# Ripple left by a moving average

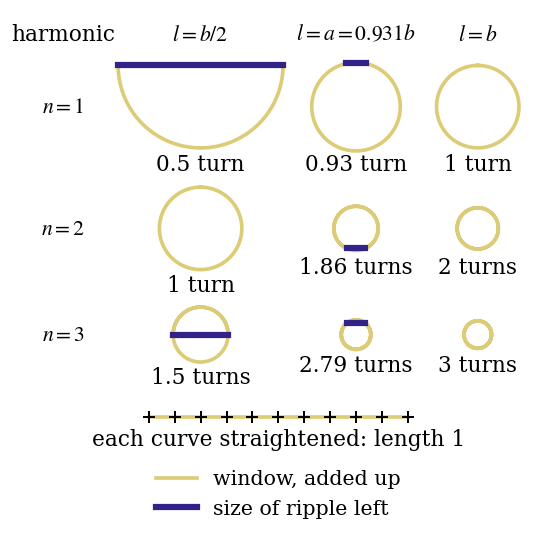

Across a silicon–germanium junction, the electrostatic potential ripples with the atomic layers. A moving average over a window of length $l$ smooths it. The drawing applies this to the germanium side, where the layer spacing is $b$ and harmonic $n$ has period $b/n$. The silicon spacing is $a$; the ratio $a/b$ comes from rough lattice data for germanium strained to fit silicon.

To build each curve, cut the window into short pieces. Each piece adds a small step, pointing in a direction set by the ripple's phase there. One period makes one full turn. The dark bar joins the two ends of the curve, and its length is the fraction of that harmonic's amplitude that survives.

**Question.** Go down the middle column, comparing each dark bar with its circle and with the bars above and below. Which account fits?

**A.** Whole turns cancel, and the same fraction of a turn is missing each time.

**B.** A faster ripple fits more periods into the window, so the bar shrinks in step with the circle.

**C.** The circle shrinks, but the missing part of a turn grows, and the two effects nearly cancel.

**D.** All the curves have the same total length, so a given window must leave about the same fraction of every harmonic.

**Answer: C.** For $n=1$, the curve stops 0.07 turn short of closing. Its circumference is $1/0.93$, so the missing arc is $0.07/0.93\approx0.075$. For $n=3$, the shortfall is three times as large on a circle one third the size: $0.21/2.79\approx0.075$ again. The bar cuts straight across this arc, so it is slightly shorter.

**Why the others fail**

- **A:** The turn labels rule it out. The distance to the next whole number doubles at $n=2$ and triples at $n=3$.
- **B:** The bar takes up a small part of the top circle's width but more than half of the bottom one's.
- **D:** The left column also has curves of equal length, yet its bars differ greatly and one row has none.

**What this means for the window setting.** A slightly wrong length does not favour the first few harmonics over one another: it lets through nearly the same fraction of each. The near-equality ends when the shortfall becomes a large part of a turn. At $n=7$, the curve makes about 6.52 turns and the bar is almost a full diameter, $1/(6.52\pi)\approx0.049$.

Since $l=a$ is the right window for silicon, the cure is to keep it and average again with $l=b$. Successive averages multiply the surviving fractions, and the right column supplies a zero for every harmonic of germanium. Far enough from the junction, both materials then become smooth.